# Delamination of a bilayer whose substrate has finite thickness

Two bonded layers that want different lengths store elastic energy, and a crack along their interface releases it. The five problems below find the energy released per unit of new crack area when both layers can stretch and bend. Cover each solution until you have answered the question marked **Predict**.

**Premises and conventions**

- Layer 1 lies on top of layer 2. Each layer $i=1,2$ is homogeneous, isotropic and linearly elastic, with Young's modulus $E_i$, Poisson ratio $\nu_i$ and thickness $h_i$.
- The crack runs along $x$, its front lies along $y$, and $z$ points upward from the interface. Strains and rotations are small.
- Plane strain means $\varepsilon_y=0$, measured from a common stress-free state. The planes that enforce it are frictionless.
- Starting from that state, layer $i$ acquires a uniform, isotropic free strain $\theta_i$. For a temperature change $\Delta T$ and a constant expansion coefficient $\alpha_i$, $\theta_i=\alpha_i\Delta T$.
- The outer faces, the ends and the crack faces carry no traction. The crack faces do not touch.
- Forces and moments are per unit width along $y$. Tension is positive.

## Problem 1. From three dimensions to one strain

Far from the ends and the crack tip, the stresses do not depend on $x$. Find $\sigma_x$ in one layer as a function of $\varepsilon_x$, and find the strain energy per unit volume.

**Predict:** if $\sigma_x$ vanishes, is the layer free of energy?

### Solution

With no variation along $x$, equilibrium makes $\sigma_z$ and $\sigma_{xz}$ constant through the thickness. The free faces set both to zero. Hooke's law for the two remaining normal stresses reads

$$
\varepsilon_x-\theta=\frac{\sigma_x-\nu\sigma_y}{E},\qquad
-\theta=\frac{\sigma_y-\nu\sigma_x}{E}.
$$

The second equation gives $\sigma_y=\nu\sigma_x-E\theta$. Inserting this in the first gives

$$
\sigma_x=E'(\varepsilon_x-s),\qquad E'=\frac{E}{1-\nu^2},\qquad s=(1+\nu)\theta .
$$

Here $E'$ is the plane-strain modulus. The effective free strain $s$ is the value of $\varepsilon_x$ at which $\sigma_x=0$. It differs from $\theta$ because the suppressed strain along $y$ reappears along $x$ through the Poisson effect.

The energy density is half the sum of stress times elastic strain:

$$
w=\tfrac12\left[\sigma_x(\varepsilon_x-\theta)-\sigma_y\theta\right]
=\tfrac12E'(\varepsilon_x-s)^2+\tfrac12E\theta^2 .
$$

So the answer to the prediction is no, unless $\theta=0$. At $\sigma_x=0$ the stress $\sigma_y=-E\theta$ remains and stores $\tfrac12E\theta^2$. This second term does not depend on $\varepsilon_x$, a fact that Problem 4 will use.

## Problem 2. Force and curvature of the bonded pair

Define the effective mismatch strain and the stiffnesses

$$
e=s_2-s_1,\qquad C_i=E_i'h_i,\qquad D_i=\frac{E_i'h_i^3}{12},\qquad d=\frac{h_1+h_2}{2}.
$$

The length $d$ separates the midplanes. Find the force $N$ in layer 1 and the curvature of the bonded pair.

**Predict:** suppose $e>0$, so that the top layer wants to be the shorter one. Is the net force in it tensile or compressive, and do the ends curl up or down?

### Solution

**Step 1: the strain profile.** Because $\sigma_{xz}=0$, the shear strain vanishes, and the displacements $u$ along $x$ and $v$ along $z$ obey $\partial u/\partial z=-\partial v/\partial x$. Differentiating with respect to $x$ gives

$$
\frac{\partial\varepsilon_x}{\partial z}=-\frac{\partial^2v}{\partial x^2}.
$$

The normal strain $\partial v/\partial z$ does not depend on $x$, so the right-hand side does not depend on $z$. Hence $\varepsilon_x$ is linear in $z$ within each layer. The bond makes $u$ and $v$ continuous, so both layers share one line:

$$
\varepsilon_x=\varepsilon_0+\kappa z,\qquad \kappa=-\frac{\partial^2v}{\partial x^2}.
$$

A positive $\kappa$ therefore means that the middle stands higher than the ends.

**Step 2: force balance.** The ends are free, so the total force is zero. Layer 1 carries $N$ and layer 2 carries $-N$. The midplane strains are

$$
\varepsilon_1=s_1+\frac{N}{C_1},\qquad \varepsilon_2=s_2-\frac{N}{C_2}.
$$

**Step 3: moment balance.** About its own midplane, layer $i$ carries the moment

$$
\int E_i'\kappa(z-z_i)^2\,dz=D_i\kappa,
$$

where $z_i$ is the height of the midplane. The two opposite forces form a couple $Nd$. The total moment is zero, so

$$
(D_1+D_2)\kappa+Nd=0,\qquad \kappa=-\frac{Nd}{D_1+D_2}.
$$

**Step 4: compatibility.** The common strain line requires $\varepsilon_1-\varepsilon_2=\kappa d$. Insert the midplane strains:

$$
-e+N\left(\frac1{C_1}+\frac1{C_2}\right)=-\frac{Nd^2}{D_1+D_2}.
$$

Collecting the terms in $N$ gives

$$
\boxed{N=\frac{e}{S},\qquad S=\frac1{C_1}+\frac1{C_2}+\frac{d^2}{D_1+D_2}}
$$

For $e>0$ the net force in the top layer is tensile and $\kappa<0$, so the ends curl up.

The sum $S$ is a compliance. Its first two terms describe how the layers stretch to accommodate the mismatch, and the third describes how they bend to do so.

## Problem 3. The energy that a crack can reach

Integrate the part of the energy density that depends on $\varepsilon_x$ through both layers. Call the result $U$, an energy per unit interface area.

**Predict:** bending adds an energy term of its own. At fixed $e$, does the freedom to bend raise or lower $U$?

### Solution

Within a layer, the difference $\varepsilon_x-s_i$ is a uniform part plus a part that is odd about the midplane. Their cross term integrates to zero. Stretching and bending energies therefore add:

$$
U=\frac{N^2}{2C_1}+\frac{N^2}{2C_2}+\frac{(D_1+D_2)\kappa^2}{2}.
$$

Insert $\kappa=-Nd/(D_1+D_2)$:

$$
U=\frac{N^2}{2}\left(\frac1{C_1}+\frac1{C_2}+\frac{d^2}{D_1+D_2}\right)
=\frac{N^2S}{2}=\frac{e^2}{2S}.
$$

Setting $\kappa=0$ by constraint would remove the third term of $S$ and leave a smaller compliance. The energy would then be larger. The freedom to bend thus lowers $U$: the drop in $N$ outweighs the bending energy that is added.

The share of $U$ stored in bending follows from the same line:

$$
\frac{U_{\text{bend}}}{U}=\frac{d^2/(D_1+D_2)}{S}.
$$

## Problem 4. Let the crack advance

An interface crack of length $a$ runs in from one end. Both $a$ and the remaining bonded length are much larger than $h_1+h_2$. Find the energy release rate $G$, the energy released per unit of new crack area.

**Predict:** the separated layers still carry the stress $\sigma_y$ found in Problem 1. Must its energy be subtracted from $U$?

### Solution

**Behind the tip.** Each separated layer has free faces and a free end. Its force and its moment are both zero, which gives $\varepsilon_x=s_i$ and no curvature. The energy per unit area of the separated pair is

$$
U_{\text{sep}}=\tfrac12E_1\theta_1^2h_1+\tfrac12E_2\theta_2^2h_2 .
$$

**Ahead of the tip.** The bonded pair holds the same two terms plus the energy of Problem 3:

$$
U_{\text{bond}}=U+\tfrac12E_1\theta_1^2h_1+\tfrac12E_2\theta_2^2h_2 .
$$

**The tip itself.** The stress field around the tip is complicated, but for these long lengths it moves along with the tip unchanged. So does its energy. The fields at the specimen ends stay as they are. An advance $\delta a$ therefore converts a length $\delta a$ of bonded pair into the same length of separated pair.

**External work.** The free surfaces carry no traction. The frictionless planes that enforce $\varepsilon_y=0$ do not move along $y$. No external work is done, and the energy released is the drop in strain energy:

$$
G=U_{\text{bond}}-U_{\text{sep}}=U .
$$

The energy of $\sigma_y$ at $\sigma_x=0$ is present on both sides of the tip and cancels. Nothing is left to subtract from $U$, and the result is

$$
\boxed{G=\frac{e^2}{2\left[\dfrac1{C_1}+\dfrac1{C_2}+\dfrac{d^2}{D_1+D_2}\right]}}
$$

The crack length does not appear in it. The sign of $e$ does not matter either, as long as the crack faces stay free of contact.

### What the thicknesses do

Let $\Sigma=E_1'/E_2'$ and $\eta=h_1/h_2$. Multiplying $S$ by $C_1$ gives the form

$$
\frac{G}{\tfrac12C_1e^2}=\left[1+\Sigma\eta+\frac{3\Sigma\eta(1+\eta)^2}{1+\Sigma\eta^3}\right]^{-1}.
$$

For $h_2\to\infty$ at fixed $h_1$, the ratio $\eta$ goes to zero and the right-hand side goes to 1. This is the thick-substrate limit

$$
G_\infty=\tfrac12E_1'h_1e^2 .
$$

To first order in $\eta$, the bracket is $1+4\Sigma\eta$, so $G/G_\infty=1-4\Sigma\eta$. One of the four parts comes from stretching of the substrate and three come from its bending.

**Predict:** take equal moduli, $E_1'=E_2'=E'$, and fix $e$ and $h_2$. As layer 1 is thickened from zero, does $G$ rise steadily, or does it pass through a maximum?

Set $\Sigma=1$ and use $1+\eta^3=(1+\eta)(1-\eta+\eta^2)$. The bracket becomes $(1+\eta)^3/(1-\eta+\eta^2)$, and

$$
G=\tfrac12E'h_2e^2\,f(\eta),\qquad f(\eta)=\frac{\eta(1-\eta+\eta^2)}{(1+\eta)^3}.
$$

The derivative is a perfect square over a positive quantity:

$$
f'(\eta)=\frac{(1-2\eta)^2}{(1+\eta)^4}\ge0 .
$$

There is no maximum. The curve rises, becomes level at the single point $\eta=\tfrac12$, and rises again. At that point $f=\tfrac19$, so $G=E'h_2e^2/18$. For $\eta\to\infty$, $f\to1$, and layer 2 has taken over the role of the thin film.

## Problem 5. Mold compound on an organic laminate

A model strip has mold compound as layer 1 and an organic laminate as layer 2. Both are treated as homogeneous, isotropic and elastic, with constant properties. The strip is cooled by 150 K from its stress-free state. All material parameters in this table are assumed:

| Quantity | Mold compound | Laminate |
|---|---:|---:|
| Thickness (mm), given | 0.7 | 0.3 |
| Young's modulus (GPa), assumed | 20 | 25 |
| Poisson ratio, assumed | 0.25 | 0.2 |
| Expansion coefficient (µm/(m K)), assumed | 10 | 16 |

The interface has an assumed toughness of 3 J/m², taken at the mix of opening and shear that this crack produces. Find the bow of a fully bonded strip 15 mm long, and decide whether a long interface crack that runs in from one end can grow.

**Predict:** which layer carries a net compressive force after cooling? Would the thick-substrate formula lead to the same decision about the crack?

### Solution

**Mismatch strain.** Cooling means $\Delta T=-$150 K. With the effective free strains of Problem 1,

$$
e=\left[(1+\nu_2)\alpha_2-(1+\nu_1)\alpha_1\right]\Delta T .
$$

This gives $e=$ −0.00101. The negative sign says that the laminate wants to be shorter than the mold compound. The net force in the mold compound is therefore compressive.

**Stiffnesses.** The plane-strain moduli are 21.3 GPa for the mold compound and 26.0 GPa for the laminate. They lead to these values:

| Quantity | Mold compound | Laminate |
|---|---:|---:|
| $C_i$ (N/mm) | 1.49 × 10⁴ | 7810 |
| $D_i$ (N mm) | 610 | 58.6 |

The midplanes are $d=$ 0.500 mm apart.

**Force and bow.** Problem 2 gives $N=$ −1.77 N/mm in the mold compound and $\kappa=$ 1.32 m⁻¹. The curvature is positive, so the middle stands higher than the ends. Integrating $\partial^2v/\partial x^2=-\kappa$ twice over a length $L$ gives a height difference of $\kappa L^2/8$. Here uniform curvature is assumed up to the ends. The bow is 37.2 µm.

**Energy release rate.** The boxed result of Problem 4 gives

$$
G=\frac{e^2}{2S},
$$

which is 0.888 J/m². Bending holds 65.7 % of this energy.

**Decision.** $G$ is below the assumed toughness, so such a crack does not grow in this model.

The thick-substrate formula $\tfrac12C_1e^2$ gives 7.54 J/m² for the same strip. That is 8.50 times the value found above, and it lies above the assumed toughness. It would lead to the opposite decision. The difference arises because the laminate stretches and both layers bend, which takes up part of the mismatch and leaves less energy for the crack.

For which mold compound thicknesses does the thick-substrate formula mislead? The plot compares it with the full result as $h_1$ varies, with the laminate held at 0.3 mm, the cooling at 150 K and the material parameters as in the table. The two curves approach each other for a thin mold compound, but the thick-substrate formula crosses the assumed toughness at 0.278 mm, while the full result stays below it over the whole range shown.

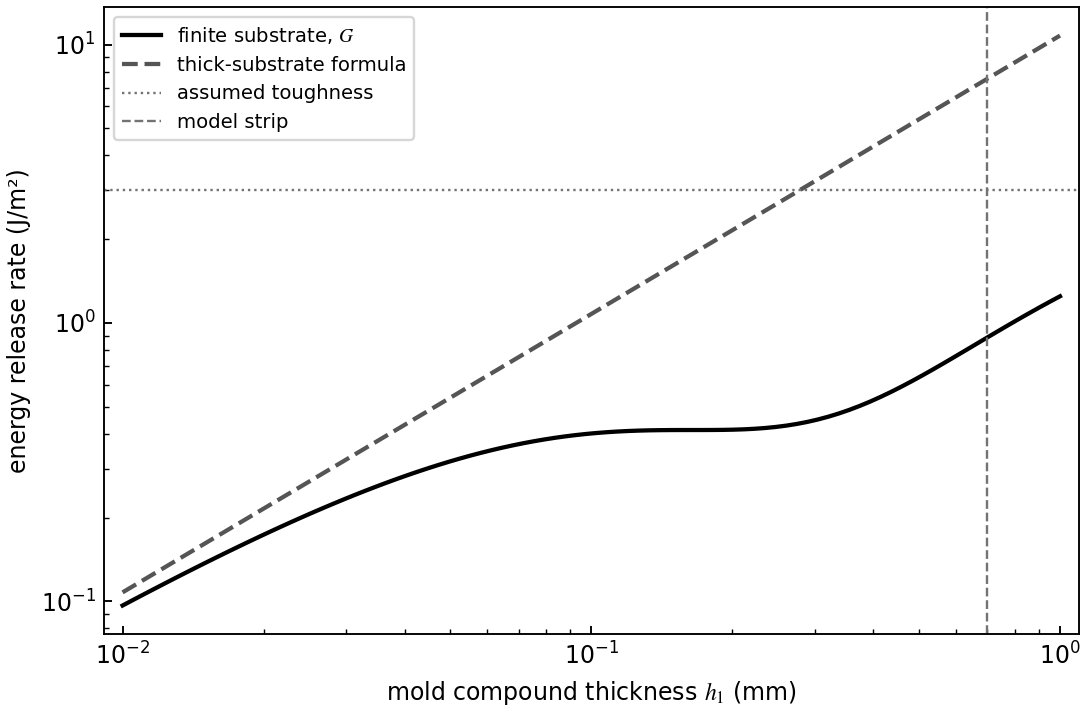

